\section*{Premises and conventions}

SI units; $e>0$; $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity of the unexcited crystal; $\Omega$ is the crystal volume. All energies are electron energies, so a rising valence edge narrows the gap.

\begin{enumerate}
\item There are two isotropic parabolic bands, $\lambda=c,v$, each with twofold spin degeneracy. Wave vectors are measured from the edge of the respective band. Sums over $\mathbf k$ and $\mathbf q$ run over one zone, to which sums of wave vectors are reduced.
\item Bloch overlaps are 1 within a band and 0 between bands. The density operators are then
\begin{equation}
\rho_{\mathbf q}=\sum_{\lambda\sigma\mathbf k}a^\dagger_{\lambda\sigma,\mathbf k+\mathbf q}\,a_{\lambda\sigma\mathbf k}.
\end{equation}
\item In the unexcited crystal two electrons interact through $V(q)=e^2/(\varepsilon q^2)$.
\item The plasma holds equal densities $n$ of electrons and holes. It acts on each electron as a separate linear medium that follows the electrons without delay (static screening) and has its long-wavelength compressibility at every $q$.
\item The electron state is uncorrelated, with occupations $f_{\lambda\mathbf k}$ equal for both spins. A quasi-particle energy is the change of total energy per added electron at fixed screening.
\item The system is neutral, so the $\mathbf q=0$ terms cancel against the positive background. All $\mathbf q$ sums below omit $\mathbf q=0$.
\end{enumerate}

\section*{Step 1: the screened interaction}

Let the medium carry density changes $\delta n_e$ and $\delta n_h$ at wave vector $\mathbf q$. Its net change in electron number is $m_{\mathbf q}=\delta n_e-\delta n_h$. With $D_i=\partial n/\partial\mu_i$, where $\mu_i$ is measured from the edge of band $i$, the compression energy of species $i$ is $|\delta n_i|^2/(2D_i)$, because the second derivative of the energy density with respect to density is $\partial\mu_i/\partial n=1/D_i$.

At fixed $m_{\mathbf q}$ the sum of both compression energies is least for $\delta n_e=D_em_{\mathbf q}/D$ and $\delta n_h=-D_hm_{\mathbf q}/D$, with $D=D_e+D_h$. Its value there is $|m_{\mathbf q}|^2/(2D)$.

Add the Coulomb energy of the medium with itself and with the electrons:
\begin{equation}
U=\frac1\Omega\sum_{\mathbf q}\left[V\rho_{-\mathbf q}m_{\mathbf q}+\frac V2|m_{\mathbf q}|^2+\frac{1}{2D}|m_{\mathbf q}|^2\right].
\end{equation}
The $\rho_{\mathbf q}$ commute with one another: both orderings of a product leave the same one-body term $\sum a^\dagger_{\mathbf k+\mathbf q+\mathbf q'}a_{\mathbf k}$, and these cancel in the commutator. They can therefore be treated as numbers in the minimisation, which gives
\begin{equation}
m_{\mathbf q}=-\frac{DV}{1+DV}\,\rho_{\mathbf q}.
\end{equation}
The field of an electron plus its induced cloud defines the screened interaction:
\begin{equation}
V_s=V\left(1-\frac{DV}{1+DV}\right)=\frac{V}{1+DV}=\frac{e^2}{\varepsilon(q^2+\kappa^2)},\qquad \kappa^2=\frac{e^2D}{\varepsilon}.
\end{equation}
This is the Yukawa form. Inserting $m_{\mathbf q}$ into $U$ gives
\begin{equation}
U_{\min}=\frac{1}{2\Omega}\sum_{\mathbf q}(V_s-V)\,\rho_{\mathbf q}\rho_{-\mathbf q}.
\end{equation}
The factor $\tfrac12$ arises because half of the energy gained from the attraction is spent on polarising the medium.

\section*{Step 2: separating the self-energy}

Anticommuting the operators of the density product gives
\begin{equation}
\rho_{\mathbf q}\rho_{-\mathbf q}=N+{:}\rho_{\mathbf q}\rho_{-\mathbf q}{:}
\end{equation}
where $N$ is the electron number operator and the colons place creation operators to the left, with the fermion sign. The term $N$ is each electron paired with itself.

The bare interaction acts between different electrons and contains the ordered product. The induced energy $U_{\min}$ contains the full product, since an electron also feels the cloud it has induced. Their sum is
\begin{equation}
H_{\rm int}=\frac1{2\Omega}\sum_{\mathbf q}V_s\,{:}\rho_{\mathbf q}\rho_{-\mathbf q}{:}+\frac{N}{2\Omega}\sum_{\mathbf q}(V_s-V).
\end{equation}
The first term is a screened pair interaction. The second is the Coulomb hole, the energy of each electron in its own induced cloud.

\section*{Step 3: quasi-particle energies}

In an uncorrelated state with $\mathbf q\neq0$, the ordered product has the exchange contraction alone:
\begin{equation}
\langle{:}\rho_{\mathbf q}\rho_{-\mathbf q}{:}\rangle=-\sum_{\lambda\sigma\mathbf k}f_{\lambda,\mathbf k+\mathbf q}f_{\lambda\mathbf k}.
\end{equation}
With band energies $\epsilon_{\lambda\mathbf k}$ that do not depend on the excitation, the total energy is
\begin{equation}
E=\sum_{\lambda\sigma\mathbf k}f_{\lambda\mathbf k}\left[\epsilon_{\lambda\mathbf k}-\frac1{2\Omega}\sum_{\mathbf q}V_sf_{\lambda,\mathbf k+\mathbf q}+\frac1{2\Omega}\sum_{\mathbf q}(V_s-V)\right].
\end{equation}
Differentiate with respect to the occupation of one spin state. Each exchange pair occurs twice in the sum, which removes its factor $\tfrac12$:
\begin{equation}
E_{\lambda\mathbf k}=\epsilon_{\lambda\mathbf k}-\frac1\Omega\sum_{\mathbf q}V_s(q)f_{\lambda,\mathbf k+\mathbf q}+\frac1{2\Omega}\sum_{\mathbf q}\left[V_s(q)-V(q)\right].
\end{equation}

\section*{Step 4: the change of the gap}

In the unexcited crystal $f_c=0$, $f_v=1$ and $V_s=V$. The band edges are
\begin{equation}
E_c^0=\epsilon_c,\qquad E_v^0=\epsilon_v-\frac1\Omega\sum_{\mathbf q}V .
\end{equation}
In the excited crystal $f_c=f_e$ and $f_v=1-f_h$, with holes labelled by the wave vector of the missing electron. At $\mathbf k=0$ the conduction edge shifts by
\begin{equation}
\delta E_c=\frac1{2\Omega}\sum_{\mathbf q}(V_s-V)-\frac1\Omega\sum_{\mathbf q}V_sf_e .
\end{equation}
For the valence edge, subtract the full exchange of the unexcited crystal:
\begin{align}
\delta E_v&=-\frac1\Omega\sum_{\mathbf q}V_s(1-f_h)+\frac1{2\Omega}\sum_{\mathbf q}(V_s-V)+\frac1\Omega\sum_{\mathbf q}V\nonumber\\
&=-\frac1{2\Omega}\sum_{\mathbf q}(V_s-V)+\frac1\Omega\sum_{\mathbf q}V_sf_h .
\end{align}
The weakened exchange with the filled band reverses the sign of the Coulomb-hole term. Hence, with $\Delta E_g=\delta E_c-\delta E_v$,
\begin{equation}
\boxed{\;\Delta E_g=\frac1\Omega\sum_{\mathbf q}\left[V_s(q)-V(q)\right]-\frac1\Omega\sum_{\mathbf q}V_s(q)\left[f_e(q)+f_h(q)\right]\;}
\end{equation}
The first sum is the Coulomb hole and the second the screened exchange. Since $0<V_s<V$, both lower the gap.

\section*{Step 5: the Coulomb hole in closed form}

Replace $\Omega^{-1}\sum_{\mathbf q}$ by $\int d^3q/(2\pi)^3$ and integrate up to a radius $Q$:
\begin{equation}
\frac{e^2}{2\pi^2\varepsilon}\int_0^Q q^2\left[\frac1{q^2+\kappa^2}-\frac1{q^2}\right]dq=-\frac{e^2\kappa}{2\pi^2\varepsilon}\arctan\frac Q\kappa .
\end{equation}
The separate sums over $V$ and $V_s$ grow with $Q$, but their difference converges. Moving the zone boundary to infinity gives
\begin{equation}
\Delta_{\rm CH}=-\frac{e^2\kappa}{4\pi\varepsilon}.
\end{equation}
Real space gives the same value:
\begin{equation}
\lim_{r\to0}\frac{e^2}{4\pi\varepsilon r}\left(e^{-\kappa r}-1\right)=-\frac{e^2\kappa}{4\pi\varepsilon}.
\end{equation}
Define the exciton radius and Rydberg energy with the reduced mass $m_r=m_em_h/(m_e+m_h)$:
\begin{equation}
a_0=\frac{4\pi\varepsilon\hbar^2}{e^2m_r},\qquad E_0=\frac{\hbar^2}{2m_ra_0^2}=\frac{e^2}{8\pi\varepsilon a_0}.
\end{equation}
Then $e^2/(4\pi\varepsilon)=2E_0a_0$, and $\Delta_{\rm CH}=-2E_0a_0\kappa$.

\section*{Step 6: screened exchange at zero temperature}

At $T=0$ each species fills a sphere of radius $k_F=(3\pi^2n)^{1/3}$. At the band edge each species contributes
\begin{align}
\Delta_{\rm SX}&=-\frac{e^2}{2\pi^2\varepsilon}\int_0^{k_F}\frac{q^2}{q^2+\kappa^2}\,dq\nonumber\\
&=-\frac{e^2}{2\pi^2\varepsilon}\left[k_F-\kappa\arctan\frac{k_F}{\kappa}\right],
\end{align}
because the integrand equals $1-\kappa^2/(q^2+\kappa^2)$. Two limits check it:
\begin{itemize}
\item For $\kappa\to0$ the bracket tends to $k_F$, which gives the unscreened exchange $-e^2k_F/(2\pi^2\varepsilon)$.
\item For $\kappa\gg k_F$ the bracket tends to $k_F^3/(3\kappa^2)$, so $\Delta_{\rm SX}\to-\tfrac n2V_s(0)$. This is the exchange of a contact interaction with the electrons of equal spin, whose density is $n/2$.
\end{itemize}
Adding the Coulomb hole and both species gives
\begin{equation}
\Delta E_g=-2E_0a_0\left\{\kappa+\frac4\pi\left[k_F-\kappa\arctan\frac{k_F}\kappa\right]\right\}.
\end{equation}

\section*{Step 7: the screening wave number}

From $n=(2m_i\mu_i/\hbar^2)^{3/2}/(3\pi^2)$ one finds $D_i=m_ik_F/(\pi^2\hbar^2)$ at $T=0$. Therefore
\begin{equation}
\kappa^2=\frac{e^2(m_e+m_h)k_F}{\pi^2\varepsilon\hbar^2}=\frac4\pi\,\frac{m_e+m_h}{m_r}\,\frac{k_F}{a_0}.
\end{equation}
Since $k_F\propto n^{1/3}$, the Coulomb hole grows as $n^{1/6}$.

\section*{Illustration: a degenerate model plasma in germanium}

Take $T=4$~K and $n=0.001$~nm$^{-3}$ for each species. The static dielectric constant of germanium is $\varepsilon_r=16.2$ (compiled value, Ioffe Institute, at 300~K); it is assumed to hold at the plasma temperature. The isotropic masses are assumed model parameters: $m_e=0.2$ and $m_h=0.3$ free-electron masses. The results below belong to this two-band model.

The Fermi wave number is $k_F=0.309$~nm$^{-1}$. The Fermi energies are 18.2~meV for electrons and 12.2~meV for holes. The thermal energy $k_BT=0.345$~meV is less than 1/20 of either, and the occupations are taken as the zero-temperature steps.

The exciton scales are $a_0=7.14$~nm and $E_0=6.22$~meV. Step 7 gives $\kappa=0.479$~nm$^{-1}$. The contributions are
\begin{align}
\Delta_{\rm CH}&=-42.6\ \text{meV},\\
2\Delta_{\rm SX}&=-3.92\ \text{meV},\\
\Delta E_g&=-46.5\ \text{meV}.
\end{align}
The Coulomb hole is the larger part. Because $k_F$ and $\kappa$ are common to both species, the two edges move by equal amounts towards each other: the conduction edge by $\delta E_c=-23.3$~meV and the valence edge by $\delta E_v=23.3$~meV.

The gap narrows steadily with increasing density, and the Coulomb hole remains the larger part throughout the plotted range, although the screened exchange grows by a larger factor. The curves show both contributions and their sum against $n$ for zero-temperature occupations, with $\varepsilon_r=16.2$ and masses of 0.2 and 0.3 free-electron masses held fixed. The vertical line marks the density of the model plasma, $n=0.001$~nm$^{-3}$.

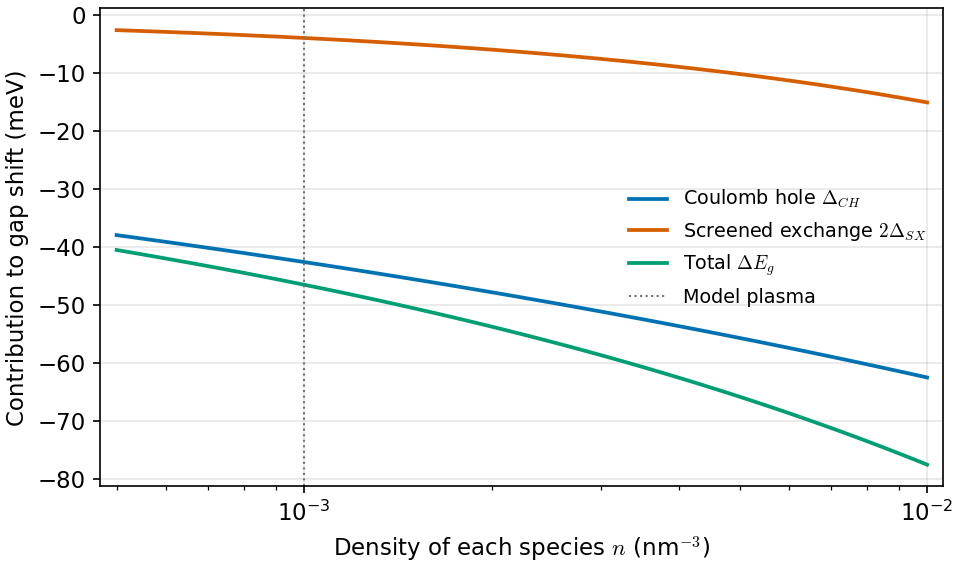

